# Corner cutting and sliding in the plain elastic band

## Statement

A band of images $\mathbf x_0,\dots,\mathbf x_N$ joins two minima of a smooth potential $V$ in a plane of two coordinates. The end images are fixed and all springs have the constant $k$. The plain band is a stationary point of

$$S=\sum_{i=1}^{N-1}V(\mathbf x_i)+\frac k2\sum_{i=1}^{N}|\mathbf x_i-\mathbf x_{i-1}|^2 ,$$

so that each inner image obeys

$$k(\mathbf x_{i+1}-2\mathbf x_i+\mathbf x_{i-1})=\nabla V(\mathbf x_i).$$

**Conventions.** The spacing of neighbouring images is $h$. The minimum energy path, called the floor, has arc length $s$ and curvature $\kappa\ge 0$. The displacement $n$ from the floor is positive towards the centre of curvature. Near the floor

$$V=U(s)+\tfrac12 C_\perp n^2,\qquad C_\perp>0 .$$

**Limits.** First $N\to\infty$ with $kh^2$ finite (the continuum limit). Then $C_\perp$ is large, with $U$, $\kappa$ and $kh^2$ held fixed.

1. **Sliding.** Along the band $\tfrac12kh^2-V=E$ is constant. The image density $1/h=\sqrt{k/[2(V+E)]}$ is lowest where $V$ is highest, so the images thin out at the barrier.
2. **Corner cutting.** Away from the fixed ends the band runs inside the bend, at
$$n=\frac{kh^2\kappa}{C_\perp}$$
to leading order in $1/C_\perp$.
3. **Nudging.** Let segment $j$ have spring constant $k_j$ and length $h_j$, and let $\boldsymbol\tau_i$ be the unit tangent at image $i$. The nudged force
$$\mathbf F_i=-\left[\nabla V-(\nabla V\cdot\boldsymbol\tau_i)\boldsymbol\tau_i\right]+(k_{i+1}h_{i+1}-k_ih_i)\,\boldsymbol\tau_i$$
vanishes on the floor with $h_j\propto1/k_j$. Equal springs give equal spacing.

## Worked model: an ion hop round a bend

The model represents an ion hopping between two sites of a memory oxide. Its floor is a quarter circle, and all its parameters are assumed:

| Parameter | Assumed value |
|---|---|
| radius $R_c=1/\kappa$ | 2 Å |
| barrier $U_0$ | 0.5 eV |
| transverse stiffness $C_\perp$ | 40 eV/Å² |
| spring constant $k$ | 20 eV/Å² |
| number of segments $N$ | 16 |

The floor has length $L=\pi R_c/2$ = 3.14 Å and energy $U=U_0\sin^2(\pi s/L)$. To leading order $V$ on the band is $U$, and counting the segments fixes $E$:

$$N=\int_0^L\frac{ds}{h}=\frac{2L}{\pi}\sqrt{\frac{k}{2E}}\;K\!\left(-\frac{U_0}{E}\right),\qquad K(m)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-m\sin^2\varphi}} .$$

The root is $E$ = 0.194 eV. The results are:

| Quantity | Plain band | Nudged band, equal springs |
|---|---|---|
| spacing at the ends | 0.139 Å | 0.196 Å |
| spacing at the barrier | 0.263 Å | 0.196 Å |
| displacement at the barrier | 0.0173 Å | 0 |
| energy of the central image above $U_0$ | 6.02 meV | 0 |

The last row follows from $\tfrac12C_\perp n^2=(kh^2\kappa)^2/(2C_\perp)$: the plain band's central image lies above the saddle energy.

The plot below shows the leading-order spacing $h$ along the floor for both bands, with $R_c$ = 2 Å, $U_0$ = 0.5 eV, $k$ = 20 eV/Å² and $N$ = 16. The plain band's images crowd towards the ends and are furthest apart at the barrier, while the nudged band with equal springs keeps the same spacing throughout.

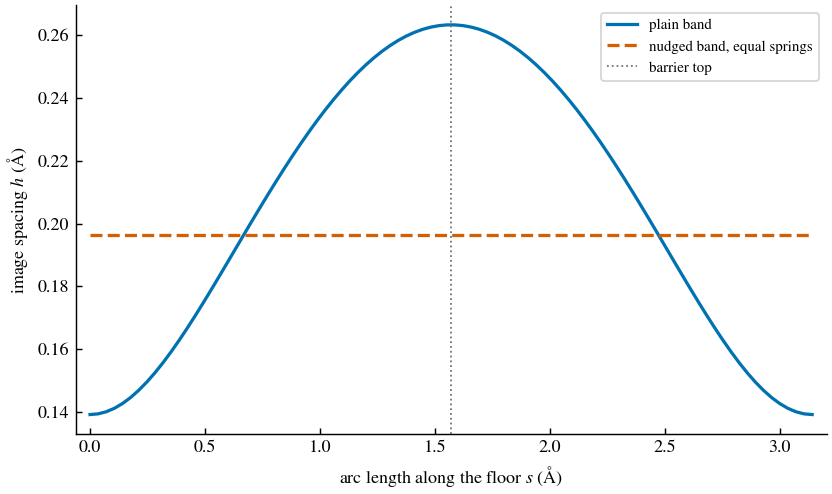

The discrete balance checks the spacing. Let $\sigma_j$ be the distance along the floor from the barrier top, where $U=U_0\cos^2(\pi\sigma/L)$. The recurrence

$$\sigma_{j+1}=2\sigma_j-\sigma_{j-1}-\frac{\pi U_0}{kL}\sin\frac{2\pi\sigma_j}{L}$$

starts from $\sigma_0=0$ and $\sigma_1$ equal to the plain band's barrier spacing. After $N/2$ steps it reaches 1.58 Å, and the end of the floor is at $L/2$ = 1.57 Å.

## First derivation: balance of forces

**Equation of motion.** Treat the index $i$ as a continuous variable and let a prime denote $d/di$. The second difference is $\mathbf x''+\mathbf x''''/12+\dots$. For a smooth band each further pair of derivatives brings a factor of order $1/N^2$, so in the continuum limit

$$k\,\mathbf x''=\nabla V .$$

This is Newton's equation for mass $k$, time $i$ and potential energy $-V$.

**Components.** Let $\mathbf T$ be the unit tangent of the band, $\mathbf N$ its unit normal towards the centre of curvature, and $\kappa_b$ its curvature. From $\mathbf x'=h\mathbf T$ and $\mathbf T'=h\kappa_b\mathbf N$,

$$\mathbf x''=h'\,\mathbf T+h^2\kappa_b\,\mathbf N .$$

**Sliding.** The tangential component is $kh'=\nabla V\cdot\mathbf T$. Multiplication by $h$ gives

$$\left(\tfrac12kh^2\right)'=\nabla V\cdot\mathbf x'=V' ,$$

and integration gives $\tfrac12kh^2-V=E$.

**Corner cutting.** The normal component is $kh^2\kappa_b=\nabla V\cdot\mathbf N$. For $n$ of order $1/C_\perp$ and smoothly varying, the band's direction and curvature differ from those of the floor by terms of order $1/C_\perp$. Hence

$$kh^2\kappa+O(1/C_\perp)=C_\perp n+O(1/C_\perp),$$

which gives $n=kh^2\kappa/C_\perp$ to leading order.

An end fixed on the floor requires $n=0$ there. The correction that meets this condition obeys $k\,n''=C_\perp n$ at leading order, with $C_\perp$ taken constant near the end. It decays into the band as $e^{-i\sqrt{C_\perp/k}}$, over an arc length $h\sqrt{k/C_\perp}$.

**A discrete check.** Take a circular floor of radius $R_c$ with constant $U$, and images on a concentric circle of radius $r$ at angular step $\phi$. The second difference points to the centre and has length $2r(1-\cos\phi)=h^2/r$, because the chord is $h=2r\sin(\phi/2)$. Balance with $C_\perp(R_c-r)$ gives

$$n=R_c-r=\frac{kh^2}{C_\perp r}$$

without a continuum limit. The curvature in this formula is that of the band, $1/r$.

**Nudging.** The two parts of $\mathbf F_i$ are perpendicular, so each must vanish.

- The normal part gives $\nabla V\parallel\boldsymbol\tau_i$. In the continuum limit the band is therefore a curve along the gradient, which the floor satisfies. The normal pull of the springs, $kh^2\kappa_b$, is absent, and with it the cause of the displacement.
- The tangential part gives $k_{i+1}h_{i+1}=k_ih_i$. The slope of $V$ is absent, and with it the cause of sliding. For a band of length $\ell=\sum_jh_j$,

$$h_j=\ell\,\frac{1/k_j}{\sum_m1/k_m}.$$

## Second derivation: density of images and an optical path

**Spacing on a given curve.** Let $s_b$ be the arc length of a trial curve. With $di=ds_b/h$, the continuum form of $S$ and the fixed number of segments are

$$S=\int\left(\frac Vh+\frac{kh}{2}\right)ds_b,\qquad \int\frac{ds_b}{h}=N .$$

A Lagrange multiplier $E$ for the second condition turns the integrand into $(V+E)/h+kh/2$. Its derivative with respect to $h$ vanishes when

$$\frac k2=\frac{V+E}{h^2},\qquad\text{that is}\qquad \tfrac12kh^2-V=E .$$

This is the sliding law, obtained without an equation of motion.

**Choice of the curve.** At this spacing the integrand equals $kh=\sqrt{2k(V+E)}$. The curve must make

$$J=\int\sqrt{2k(V+E)}\;ds_b$$

stationary at fixed $E$. This is Fermat's principle with refractive index proportional to $\sqrt{V+E}$.

Displace the curve by $n(s)$ from the floor. Then

$$ds_b=\sqrt{(1-\kappa n)^2+(dn/ds)^2}\;ds .$$

Write $Q=U+E$. For $n$ and $dn/ds$ of order $1/C_\perp$, expansion to that order gives

$$J=\int\sqrt{2kQ}\left[1-\kappa n+\frac{C_\perp n^2}{4Q}\right]ds .$$

The slope $dn/ds$ enters at order $1/C_\perp^2$. The bracket can therefore be minimised separately at each interior $s$:

$$-\kappa+\frac{C_\perp n}{2Q}=0,\qquad n=\frac{2Q\kappa}{C_\perp}=\frac{kh^2\kappa}{C_\perp},$$

where $2Q=kh^2$ to leading order. The inward shift shortens the curve at first order in $n$, while the valley wall raises the index at second order. Their balance sets the displacement.

**Nudging as two separate problems.** First, $V$ is made stationary on the line normal to the curve at each image. This is the vanishing of the normal gradient, and the floor solves it. Second, the images are distributed along that fixed curve, of length $\ell$, by minimising the spring energy alone:

$$\frac{\partial}{\partial h_j}\left[\sum_m\tfrac12k_mh_m^2-f\sum_mh_m\right]=k_jh_j-f=0 .$$

Every spring carries the same tension $f$, so $h_j=f/k_j$. The potential does not enter the second problem and the springs do not enter the first.

## What each route assumes

**Both routes** use a smooth $V$, a planar band, a uniform $k$ for the plain band, the continuum limit with $kh^2$ finite, and $V+E>0$. The cutting formula also uses large $C_\perp$, a smoothly varying floor and a position outside the end layers. The nudged result uses tangents that approach those of the curve, and chords that approach arc lengths.

**The balance of forces** assumes the equilibrium condition at each image. It needs no functional for the nudged band, because it sets the given force to zero. Its discrete check assumes a circular floor of constant energy in place of the continuum limit.

**The optical route** assumes that the plain band is a stationary point of the single functional $S$, and that the images can be described by a smooth positive density $1/h$. For the nudged band it replaces $S$ by two stationarity problems, one for the curve and one for the spacing.